Suppose you enlarge a plane-wave basis and one level drops. A plot of energy against mixing weight shows what the drop is made of. Here the crystal has the diamond structure, treated at Γ with a model pseudopotential (round parameters, not fitted to a material). One state of a nine-wave basis, at energy $E_0$, is mixed with $c_x$, the even combination of the newly added waves $\pm(2,0,0)$. By symmetry, $c_x$ couples to no other state in this basis, so two levels suffice.

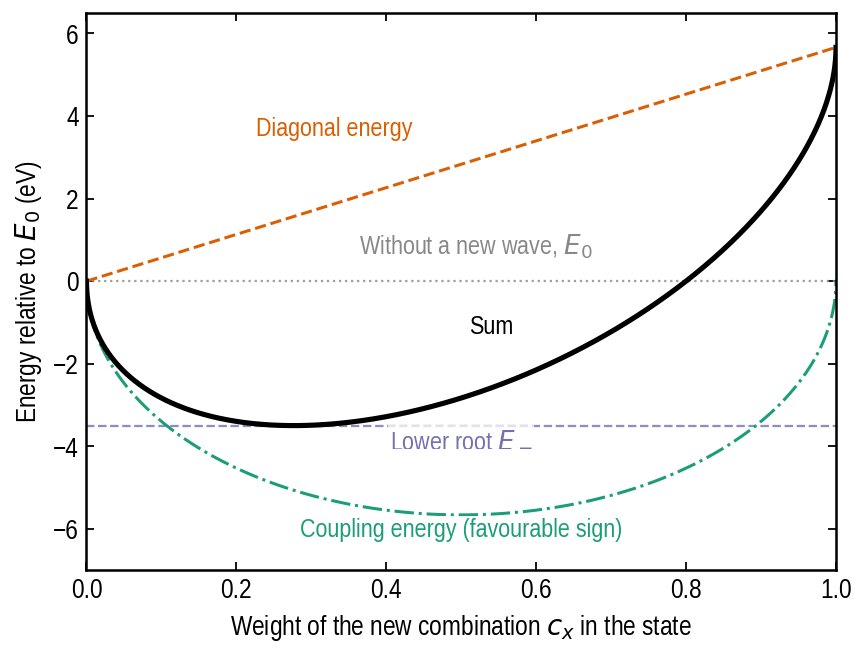

**1. The straight line: the price.** Let $w$ be the weight of $c_x$. Without coupling, the energy is a weighted average, so the orange line rises as $Dw$. Its right end gives the separation of the two uncoupled levels, $D\approx5.7$ eV.

**2. The arch: the gain.** Coupling acts through the product of the two amplitudes, $\sqrt{w}$ and $\sqrt{1-w}$. With their relative sign chosen to lower the energy, it contributes $-2g\sqrt{w(1-w)}$. At $w=\tfrac12$ this equals $-g$, so the lowest point of the green curve gives the size of the matrix element directly: $g\approx5.7$ eV. For these parameters, $g$ and $D$ are practically equal.

**3. The left edge: why mixing always starts.** Follow the black sum away from $w=0$. The price grows as $w$, the gain as $\sqrt{w}$, so the curve leaves vertically downward. One per cent of $c_x$ means an amplitude of 0.1, and already lowers the energy by about 1 eV. Any nonzero $g$ would give this vertical start, however large $D$ is.

**4. The minimum: the eigenstate.** The black curve is the expectation value of the energy, so its lowest point is the lower eigenvalue, $E_-$. It lies left of the green minimum: at $w=\tfrac12$ the gain is momentarily flat while the price still rises, so giving back some $c_x$ pays.

Now compare the depth of the black minimum with second-order perturbation theory, $-g^2/D\approx-5.7$ eV. The estimate goes far too deep. It assumes $g\ll D$, and the heights read in steps 1 and 2 rule that out.

**5. The zero crossing: a check on the coupling.** Find the weight $w_0>0$ where the black curve returns to the dotted line. Price and gain cancel there, which gives

$$\frac{g}{D}=\frac12\sqrt{\frac{w_0}{1-w_0}}.$$

Insert your reading of $w_0$. The result should reproduce the ratio of the two heights, this time from the black curve alone.

**6. The right end: not the upper level.** At $w=1$ the state is pure $c_x$, which is not an eigenstate. The upper eigenstate needs the opposite relative sign, which turns the green arch upward. Since the two eigenvalues must add up to the sum of the uncoupled energies, the upper one lies above the orange endpoint by exactly the depth of the black minimum. Measure that depth upward from the endpoint and you leave the frame.